Dear colleague,

The anode baskets in your panel line supply current in a periodic pattern, and the electrolyte gap smooths that pattern before it reaches the panel. The six problems below derive the smoothing factor and end with baskets at a period of 20~cm.

The coordinate $x$ runs along the row of baskets, and $y$ runs from the cathode plane $y=0$ to the anode plane $y=H$. Both planes are unbounded and nothing depends on the third direction. The electrolyte has uniform conductivity $\kappa$ and no concentration gradients, the current is steady, and the cathode metal is an equipotential. Current density $j$ is counted positive towards the cathode.

\section*{Problem 1: the equations for one ripple}

The anode plane supplies $j(x,H)=i_0+i_1\cos kx$ with $k>0$. At the cathode the potential $\phi$ in the electrolyte obeys the linear law $\phi(x,0)=\phi_c+r\,j(x,0)$, with constant $\phi_c$ and polarization resistance $r\ge 0$ (resistance times area). Reduce the problem to an ordinary differential equation with two boundary conditions.

\textbf{Solution.} Ohm's law gives the current vector $-\kappa\nabla\phi$. Its divergence vanishes in the steady state, so with uniform $\kappa$
\begin{equation}
\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=0,
\qquad j=\kappa\,\frac{\partial\phi}{\partial y}.
\label{laplace}
\end{equation}
The second relation has a plus sign because current towards the cathode flows along $-y$. Now split off the uniform part:
\begin{equation}
\phi=\phi_c+i_0\left(r+\frac{y}{\kappa}\right)+f(y)\cos kx .
\label{split}
\end{equation}
The first two terms satisfy (\ref{laplace}), carry the density $i_0$ and obey the cathode law. The ripple must therefore satisfy
\begin{equation}
f''=k^2f,\qquad \kappa f'(H)=i_1,\qquad f(0)=r\,\kappa f'(0).
\label{ode}
\end{equation}

A solution found this way is the one periodic solution. Let $v$ be the difference of two of them. Multiply Laplace's equation for $v$ by $v$ and integrate over one period of the gap. The anode term vanishes, since both solutions have the same supplied current, and the cathode law turns the rest into
\begin{equation}
\kappa\int\!\!\int|\nabla v|^2\,dx\,dy
+r\int\left(\kappa\,\frac{\partial v}{\partial y}\right)^2_{y=0}dx=0 .
\end{equation}
Neither term can be negative, so $\nabla v=0$ and $v$ is constant. The cathode law then gives $v=0$.

If your polarization curve is bent, take $r$ as its slope at $i_0$ and let $\phi_c$ absorb the intercept of the tangent. The equations then describe the ripple to first order in its amplitude.

\section*{Problem 2: the ripple that arrives}

Find the amplitude $i_c$ of the current ripple at the cathode.

\textbf{Solution.} The general solution of the differential equation is $f=A\cosh ky+B\sinh ky$. At the cathode $i_c=\kappa f'(0)=\kappa kB$, and the polarization law gives $A=r\,i_c$. Hence
\begin{equation}
f(y)=i_c\left[r\cosh ky+\frac{\sinh ky}{\kappa k}\right].
\label{f}
\end{equation}
The anode condition becomes
\begin{equation}
i_1=\kappa f'(H)=i_c\left[\cosh kH+\kappa rk\sinh kH\right],
\end{equation}
and so
\begin{equation}
i_c=T(k)\,i_1,\qquad
T(k)=\frac{1}{\cosh kH+\kappa rk\sinh kH}.
\label{T}
\end{equation}
The product $\kappa r$ is a length, so $\kappa rk$ is a pure number. As $k\to0$, $T\to1$: the mean current crosses the gap unchanged, as charge conservation demands.

\section*{Problem 3: where the rest of the ripple goes}

For $i_1>0$ and $H>0$, the cathode receives a smaller ripple than the anode supplies. Show that the difference flows sideways through the electrolyte, and separate the effect of the gap from that of polarization.

\textbf{Solution.} Take the quarter period $0<x<\pi/(2k)$, per unit depth. The ripple brings in the current $i_1/k$ at the anode, since $\int_0^{\pi/(2k)}\cos kx\,dx=1/k$, and $i_c/k$ leaves at the cathode. No current crosses $x=0$, by symmetry. Through the plane $x=\pi/(2k)$ the sideways current is
\begin{equation}
\int_0^H\left(-\kappa\frac{\partial\phi}{\partial x}\right)dy
=\kappa k\int_0^H f\,dy
=i_c\left[\kappa r\sinh kH+\frac{\cosh kH-1}{k}\right]
=\frac{i_1-i_c}{k}.
\label{side}
\end{equation}
The last step uses (\ref{T}). The balance closes, and the sideways current runs from the rich half of the pattern to the poor half.

The transfer factor splits into a product:
\begin{equation}
T=\frac{1}{\cosh kH}\cdot\frac{1}{1+\kappa rk\tanh kH}.
\label{factors}
\end{equation}
The first factor belongs to a cathode without polarization, whose face is an equipotential of the electrolyte. The second is the gain from polarization. With $r>0$ the potential along the face has the ripple $r\,i_c\cos kx$, highest where most current arrives, and this drives current sideways along the face too. Both terms in the denominator of (\ref{T}) grow or stay constant when $H$, $k$ or $r$ grows, so a wider gap, a shorter period and a larger polarization resistance each reduce the ripple.

\section*{Problem 4: a row of baskets}

Model the baskets as strips of width $w$ in the anode plane, with period $L$ and $w<L$. Each strip emits a uniform current density, the plane between strips emits none, and no current passes behind the plane. The mean density is $i_0$. Find the current density at the cathode, and bound the part beyond the first harmonic.

\textbf{Solution.} A strip emits $i_0L/w$. Put $x=0$ at the centre of a strip and $k=2\pi/L$. The cosine coefficients of the pattern, divided by $i_0$, are
\begin{equation}
c_n=\frac{2}{L}\int_{-w/2}^{w/2}\frac{L}{w}\cos(nkx)\,dx
=\frac{2\sin(n\pi w/L)}{n\pi w/L},\qquad n\ge1 .
\label{cn}
\end{equation}
The equations are linear, so each harmonic is reduced by its own factor:
\begin{equation}
\frac{j(x,0)}{i_0}=1+\sum_{n=1}^{\infty}c_n\,T(nk)\cos(nkx).
\label{series}
\end{equation}
For $n\ge2$ we have $|c_n|\le 2L/(n\pi w)\le L/(\pi w)$. Also $T(nk)\le1/\cosh(nkH)<2e^{-nkH}$. Summing the geometric series shows that the terms with $n\ge2$ together contribute at most
\begin{equation}
\rho(H)=\frac{2L}{\pi w}\,\frac{e^{-2kH}}{1-e^{-kH}} .
\label{rest}
\end{equation}

\section*{Problem 5: the gap for a prescribed ripple}

The first harmonic at the cathode shall have the amplitude $\varepsilon i_0$, with $0<\varepsilon\le|c_1|$. Find the gap.

\textbf{Solution.} Write $b=\kappa rk$, $M=|c_1|/\varepsilon$ and $u=e^{kH}$. The condition $|c_1|T(k)=\varepsilon$ reads
\begin{equation}
\cosh kH+b\sinh kH=\frac{(1+b)u}{2}+\frac{1-b}{2u}=M ,
\end{equation}
which is the quadratic equation $(1+b)u^2-2Mu+(1-b)=0$. Its larger root gives
\begin{equation}
H=\frac{1}{k}\ln\frac{M+\sqrt{M^2-1+b^2}}{1+b}.
\label{gap}
\end{equation}
Since $M\ge1$, the numerator is at least $1+b$, and so $H\ge0$. The left side of the condition increases with $H$ from the value 1 at $H=0$, so there is no second gap with $H\ge0$.

\section*{Problem 6: your panel line}

The baskets have a period of 20~cm and a width of 12~cm. Their plane lies 10~cm from the panel, and the mean current density is 20~mA/cm$^2$. For the model bath I assume $\kappa=$~50~S/m and $r=$~2.5~$\Omega\,$cm$^2$. Find the ripple at the panel, and the gap that brings its first harmonic down to 2\,\% of the mean.

\textbf{Solution.} The wave number is $k=2\pi/L=$~31.4~m$^{-1}$, so $kH=$~3.14. The polarization length $\kappa r$ is 1.25~cm, which gives $\kappa rk=$~0.393.

Each basket emits 33.3~mA/cm$^2$ over its width. By (\ref{cn}) the first harmonic at the anode is $c_1=$~1.01 times the mean, or 20.2~mA/cm$^2$. The two factors in (\ref{factors}) are 0.0863 for the gap and 0.719 for polarization. Their product is
\begin{equation}
T(k)=\mbox{0.0620} .
\end{equation}
The panel thus receives a first harmonic of amplitude 1.25~mA/cm$^2$, which is 6.26\,\% of the mean. By (\ref{rest}) all higher harmonics together add at most 0.207\,\% of the mean, less than a twentieth of the first harmonic. The pattern at the panel is therefore close to a single cosine, although the baskets supply a pattern with sharp steps.

Without polarization, $r=0$, the same gap would leave a first harmonic of 8.71\,\%.

For the target of 2\,\%, $M=$~50.5, and (\ref{gap}) gives
\begin{equation}
H=\mbox{13.6~cm}.
\end{equation}
The baskets must move back by 3.63~cm. At the new gap the bound (\ref{rest}) is 0.0205\,\%, so the current density at every point of the panel lies within 2.02\,\% of the mean.

The amplitude of the first harmonic at the panel, in percent of the mean current density, is plotted on a logarithmic scale against the gap $H$, for baskets of period 20~cm and width 12~cm and a bath with $\kappa=$~50~S/m. The two curves, for $r=$~2.5~$\Omega\,$cm$^2$ and for $r=0$, start together at $H=0$ and become nearly straight lines at wide gaps, where the ripple decays almost exponentially. Polarization lowers the ripple at every gap $H>0$, so the target is reached with the baskets closer to the panel than they would have to be without it.

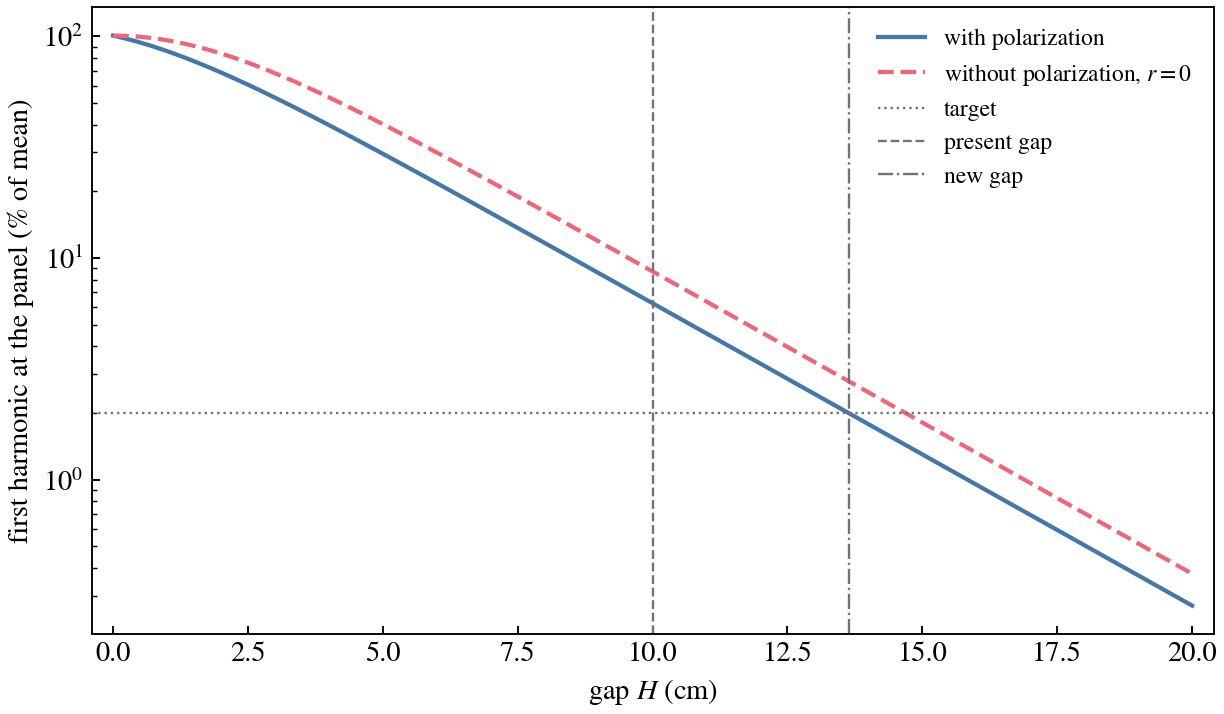

These percentages carry over to the deposit if the panel stands still during plating and the current efficiency is the same at every point. Faraday's law then makes the local thickness proportional to the local current density, and the relative thickness ripple equals the relative current ripple.